\section*{The square-root law in nitrogen carrier: hydrogen from the surface reaction}

\textbf{Premises.} An ideal gas at fixed temperature and total pressure $P$ equilibrates with an excess of pure solid nitride MN through
\begin{equation}\label{eq:K}
\mathrm{M(g)}+\mathrm{NH_3}\rightleftharpoons\mathrm{MN(s)}+\tfrac32\,\mathrm{H_2},
\qquad K=\frac{p_{\mathrm{H_2}}^{3/2}}{p_{\mathrm M}\,p_{\mathrm{NH_3}}},
\end{equation}
where $K$ has the dimension pressure$^{-1/2}$. The feed contains mole fractions $x$ of ammonia and $y$ of free metal atoms in nitrogen; precursor ligands are left out of the model. A fixed fraction $0<a<1$ of the ammonia cracks, $\mathrm{NH_3}\to\tfrac12\mathrm{N_2}+\tfrac32\mathrm{H_2}$. Nitrogen is inert, and no liquid metal forms.

\textbf{Statement.} If cracking alone sets the amount of hydrogen, the equilibrium metal pressure is
\begin{equation}\label{eq:p0}
p_0=\frac{(3a/2)^{3/2}}{K(1-a)}\left(\frac{xP}{1+ax}\right)^{1/2}.
\end{equation}
This assumption omits the hydrogen that reaction \eqref{eq:K} releases or consumes. When it is dropped, to first order in $y$ and $y_0=(1+ax)p_0/P$,
\begin{equation}\label{eq:corr}
\frac{p_{\mathrm M}}{p_0}\simeq1+C(y-y_0),\qquad
C=\frac{3}{2ax}+\frac{1}{x(1-a)}+\frac{1}{4(1+ax)},
\end{equation}
for $Cy\ll1$ and $Cy_0\ll1$. At fixed $K$, $a$, $x$ and $y$, the pressure exponent becomes
\begin{equation}\label{eq:exp}
\frac{\partial\ln p_{\mathrm M}}{\partial\ln P}\simeq\frac12+\frac{Cy_0}{2}.
\end{equation}

\textbf{Proof.} Let $\xi$ moles of MN be deposited per mole of feed, with $\xi<0$ for decomposition. Cracking adds one mole of gas per mole cracked, and deposition removes half a mole per mole deposited. The amounts per mole of feed and their total $n$, including nitrogen, are
\begin{equation}
\begin{aligned}
n_{\mathrm M}&=y-\xi, & n_{\mathrm{NH_3}}&=x(1-a)-\xi,\\
n_{\mathrm{H_2}}&=\tfrac32(ax+\xi), & n&=1+ax-\tfrac12\xi.
\end{aligned}
\end{equation}
Inserting $p_i=n_iP/n$ for hydrogen and ammonia into \eqref{eq:K} gives $p_{\mathrm M}=p_0f(\xi)$, with
\begin{equation}
f(\xi)=\left(1+\frac{\xi}{ax}\right)^{3/2}
\left(1-\frac{\xi}{x(1-a)}\right)^{-1}
\left(1-\frac{\xi}{2(1+ax)}\right)^{-1/2}.
\end{equation}
The assumption enters here: $n_{\mathrm{H_2}}=3ax/2$ means $\xi=0$, so $f=1$ and \eqref{eq:p0} follows. Without it, $f=1+C\xi+O(\xi^2)$. The three terms of $C$ come, in order, from hydrogen release, ammonia consumption and contraction of the gas.

The metal balance $p_{\mathrm M}=n_{\mathrm M}P/n$ fixes $\xi$:
\begin{equation}\label{eq:bal}
y=\xi+y_0\,g(\xi),\qquad g(\xi)=\frac{n}{1+ax}\,f(\xi).
\end{equation}
Since $n>n_{\mathrm{NH_3}}$,
\begin{equation}
\frac{d\ln g}{d\xi}=\frac{9}{4n_{\mathrm{H_2}}}+\frac{1}{n_{\mathrm{NH_3}}}-\frac{1}{4n}>0.
\end{equation}
The root is therefore unique and, because $g(0)=1$, has the sign of $y-y_0$: growth raises $p_{\mathrm M}$ above $p_0$, and decomposition lowers it. To first order $\xi=y-y_0$, which proves \eqref{eq:corr}. Differentiating $\ln p_{\mathrm M}\simeq\ln p_0+C(y-y_0)$, with $p_0\propto P^{1/2}$ and $y_0\propto P^{-1/2}$, proves \eqref{eq:exp}.

\textbf{Size for a GaN quantum barrier.} Take growth at $850\,^\circ$C in nitrogen at $400$ mbar. The assumed model parameters at this temperature are $x=0.5$, $a=0.01$, $y=20$ ppm and $K=10^{9}\,\mathrm{bar}^{-1/2}$; the following results are the model's.

They give $p_0=8.28 \times 10^{-8}$ Pa, $y_0=2.08 \times 10^{-12}$ and $C=302$, of which hydrogen release supplies $99.2\,\%$. The first correction raises the gallium pressure by $0.6045\,\%$, against $0.6052\,\%$ from solving \eqref{eq:bal} numerically. Its leading part, $3y/(2ax)$, is inversely proportional to the cracked fraction and to the V/III ratio $x/y$. Since $\xi<y$ and $f$ increases, the rise stays below $f(y)-1=0.6052\,\%$ whatever value of $K$ is assumed.

The relative rise $p_{\mathrm M}/p_0-1$ of the gallium pressure is plotted against the cracked fraction $a$ at fixed $x=0.5$ and $y=20$ ppm, with $K$ and $P$ as above. Around the assumed $a=0.01$ it follows the $1/a$ law of hydrogen release, and it turns upward only when most of the ammonia is cracked and ammonia consumption takes over. The first-order result stays close to the numerical solution, falling slightly below it at the smallest $a$, where $Cy$ is no longer small.

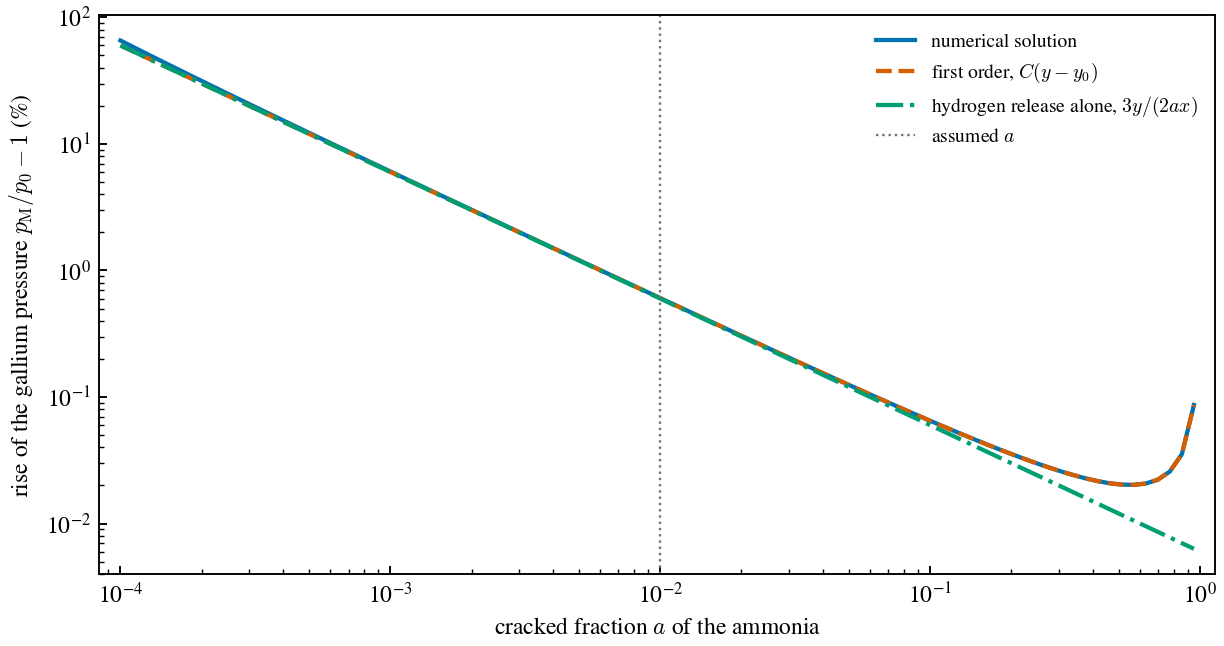

With the gallium feed off ($y=0$), the relative correction is $-Cy_0=-6.3 \times 10^{-10}$. With the feed on or off, the first-order pressure exponent exceeds $1/2$ by $3.1 \times 10^{-10}$.